Tapping phase and dissipated energy: what moves the phase, and which way?

The question

A silicon tip taps a porous organosilicate dielectric film. The amplitude loop holds the oscillation at a set value and the phase lag is recorded. One condition is then changed: the film's energy loss, the force regime, the lever's damping, the drive, the set amplitude or the drive frequency. Does the phase lag rise or fall, and by how much?

The film and lever here are a model system. The starting state is:

• free amplitude A₀ = 20 nm and set amplitude A = 14 nm
• drive at the natural frequency, ω = ω₀
• assumed spring constant k = 40 N/m and assumed quality factor Q = 400
• assumed loss E = 50 eV per cycle between tip and film
• net repulsive interaction (defined below)

The assumed loss law is that each cycle makes and breaks one contact and costs the same E, whatever the amplitude, drive or lever. E changes only where a case says so. The loop adjusts the mean height of the tip to hold A.

Conventions and result

The height z is positive away from the film. The tip obeys

m z″ + (k/(Qω₀)) z′ + k z = F₀ cos ωt + F,  with k = mω₀²,

where F is the tip-film force. The motion is taken as steady and sinusoidal about a constant offset:

z = z_s + A cos θ,  θ = ωt − φ,  with φ between 0 and π.

So φ is the lag of the motion behind the driving force. A₀ means the free amplitude at ω = ω₀, which is A₀ = QF₀/k. It keeps this meaning when the drive is detuned.

Energy balance over one cycle:

• The drive supplies ∮ F₀ cos ωt dz = πF₀A sin φ.
• The lever's own damping takes πkA²ω/(Qω₀).
• The tip-film contact takes E = −∮ F dz.

Supply equals loss in the steady state. Inserting F₀ = kA₀/Q and dividing by πkAA₀/Q gives

sin φ = (ω/ω₀)(A/A₀) + QE/(πkAA₀).  (1)

The first term is the lever's share and the second is the contact's share. A conservative force does no net work over a cycle, so it does not appear in (1).

The sine leaves two possible angles, φ and π − φ. To choose between them, multiply the equation of motion by cos θ and average over a cycle:

cos φ = Q(A/A₀)(1 − ω²/ω₀²) + R,  R = −2Q⟨F cos θ⟩/(kA₀).  (2)

Near the lowest point of the swing cos θ is negative, so an upward force there makes R positive. "Net repulsive" means R > 0 and "net attractive" means R < 0. At ω = ω₀ the lag is therefore below a right angle in the repulsive state and above it in the attractive state.

A linear contact, F = −κ(z − z_s) − γz′, tests both equations. It adds κ to the stiffness and γ to the damping, so the driven motion can be solved directly. Its loss is E = πγωA², and its R is QκA/(kA₀). The solved lag satisfies (1) and (2) identically.

First by reasoning

A small change in the right side of (1) moves the lag by

dφ = d(sin φ)/cos φ.  (3)

Two questions settle each sign: does sin φ rise or fall, and is cos φ positive or negative?

Case 1. The tip moves to an area of film with twice the loss.
The contact's share doubles and the lever's share stays. In the repulsive state cos φ is positive, so φ rises. As it rises cos φ shrinks, so the full step is larger than (3) predicts from the starting slope.

Case 2. The same two areas are compared in a net attractive state, with the same A and the same two losses.
The sines are those of case 1, but each angle is replaced by π − φ. The lag falls, by the same amount as it rose before. More dissipation pulls the phase towards a right angle from either side.

Case 3. Q is halved, and the drive force is readjusted to restore A₀.
The contact's share is halved, so φ falls although the film loses the same energy. Doubling k at fixed Q, A and A₀ does the same, because (1) contains the two in the ratio Q/k. In both versions F₀ = kA₀/Q has to double. If Q were halved with F₀ left alone, A₀ would drop to 10 nm, below the set amplitude, and (1) would demand a sine above 1.

Case 4. The drive is raised so that A₀ = 25 nm, with A unchanged.
Both shares contain 1/A₀, so sin φ shrinks by the ratio of old to new free amplitude. The lag falls, again with no change in the film.

Case 5. The set amplitude is raised to A = 16 nm, with A₀ unchanged.
Here the shares compete: the lever's grows with A and the contact's falls as 1/A. At ω = ω₀ the derivative of (1) is

∂(sin φ)/∂A = (1/A₀)(1 − A*²/A²),  A* = √(QE/(πk)).

Above A* the lever wins. For the starting values A* = 5.05 nm, which lies below the set amplitude, so φ rises.

Case 6. The drive is detuned to ω/ω₀ = 0.999, with F₀ and A unchanged.
Only the lever's share changes, in proportion to ω. The sine falls slightly and so does the lag, provided the state remains repulsive. Equation (2) must then give R > 0 for the angle below 90°.

Then by calculation

Starting state. The lever's share is 0.700 and the contact's share is 0.0911. Their sum is sin φ = 0.791, so φ = 52.3°.

Case 1, doubled loss. sin φ = 0.700 + 2 × 0.0911 = 0.882, so φ = 61.9°. The change is +9.6°. The starting slope alone would give +8.5°, which is smaller, as expected.

Case 2, attractive state. The lag goes from 127.7° to 118.1°, a fall of 9.6°.

Case 3, halved Q or doubled k. sin φ = 0.746, so φ = 48.2°. The lag falls by 4.1°.

Case 4, stronger drive. sin φ = 0.633, so φ = 39.3°. The lag falls by 13.0°. This exceeds the change in case 1, where the film's loss doubled.

Case 5, larger set amplitude. The lever's share rises to 0.800 and the contact's share falls to 0.0797. The sum is sin φ = 0.880, so φ = 61.6°, a rise of 9.3°.

Case 6, detuned drive. sin φ = 0.790, and in the repulsive state the lag falls by 0.066°. Equation (2) gives R = 0.053, compared with 0.61 before. R is still positive, so the chosen angle is consistent with a state that remains repulsive. The loop has moved the tip to a height where the net repulsion is weaker, and this compensates the detuning term in (2).

A trap in the detuned case

After detuning, it is tempting to measure the free amplitude again and use it as A₀. The free lever at the new frequency swings with

A_f = A₀/√[(ω/ω₀)² + Q²(1 − ω²/ω₀²)²] = 15.6 nm.

Solving (1) for the loss gives

E = (πkA/Q)[A₀ sin φ − (ω/ω₀)A].  (4)

With the correct A₀ = QF₀/k, the lag of case 6 returns the 50 eV that was put in. With A_f in its place, (4) returns −45 eV. The negative sign would mean that the film feeds energy to the tip, which contradicts the positive loss used to calculate the lag. The drive force has not changed, so A₀ in (1) and (4) must not change either.

One change too far

Now let the film's loss grow to four times its starting value, with everything else as at the start. The forecast "φ rises further" fails, because sin φ cannot exceed 1. At ω = ω₀ equation (4) then limits the loss to

E ≤ πkA(A₀ − A)/Q = 165 eV

at the set amplitude. The fourfold loss is 200 eV, so the loop cannot hold A.

Would another set amplitude help? The product A(A₀ − A) is largest at A = A₀/2, where the limit becomes πkA₀²/(4Q) = 196 eV. That is still below the fourfold loss. Under the assumed loss law, no steady sinusoidal tapping exists at this drive for any amplitude.

A stronger drive does help. With A₀ = 25 nm and the original set amplitude, sin φ = 0.851 and φ = 58.4° in the repulsive state. The power balance can close again.

Which lags are possible at a given loss, and when is there none? The curves show E from (4) against φ at ω = ω₀, with k = 40 N/m, Q = 400 and A = 14 nm held fixed, for A₀ = 20 nm and A₀ = 25 nm; the repulsive state lies to the left of the right angle and the attractive state to the right. On the lower curve the starting and doubled losses each allow two lags, which move towards the right angle as the loss grows, while the fourfold loss lies above the peak and meets only the curve for the stronger drive.

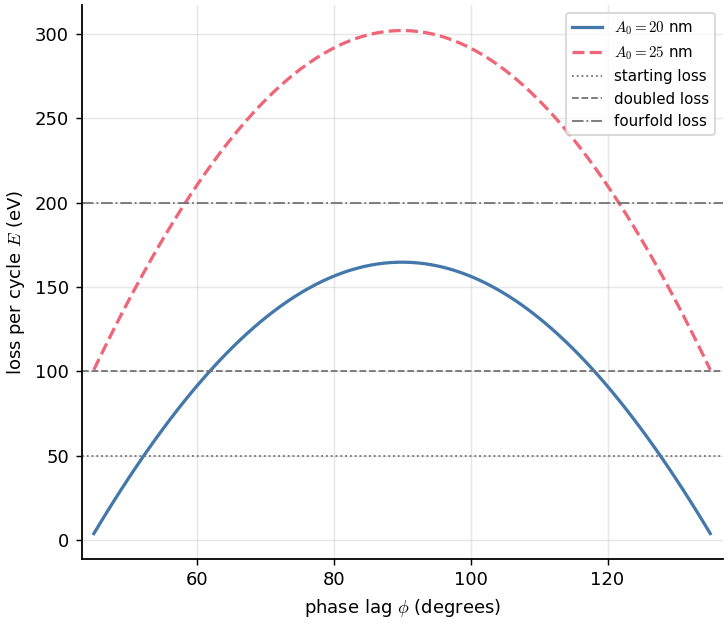

What to take to a phase map

A phase change by itself does not identify a change in the film. Cases 3 to 6 all move the phase at constant E. Within one map taken at fixed k, Q, A, A₀ and ω, the lever's share is the same at each point, so two areas differ by

E₂ − E₁ = (πkAA₀/Q)(sin φ₂ − sin φ₁).

This difference needs no model of the conservative force. It does need the actual lag φ, measured from the driving force, because a constant offset added to both angles changes the difference of their sines.

For a forecast, work in this order:

1. Write down what is held fixed, including whether F₀ or A₀ is kept.
2. Find the change in each share of (1).
3. Choose the angle from the force regime and check it against (2).
4. Check that the sine does not exceed 1.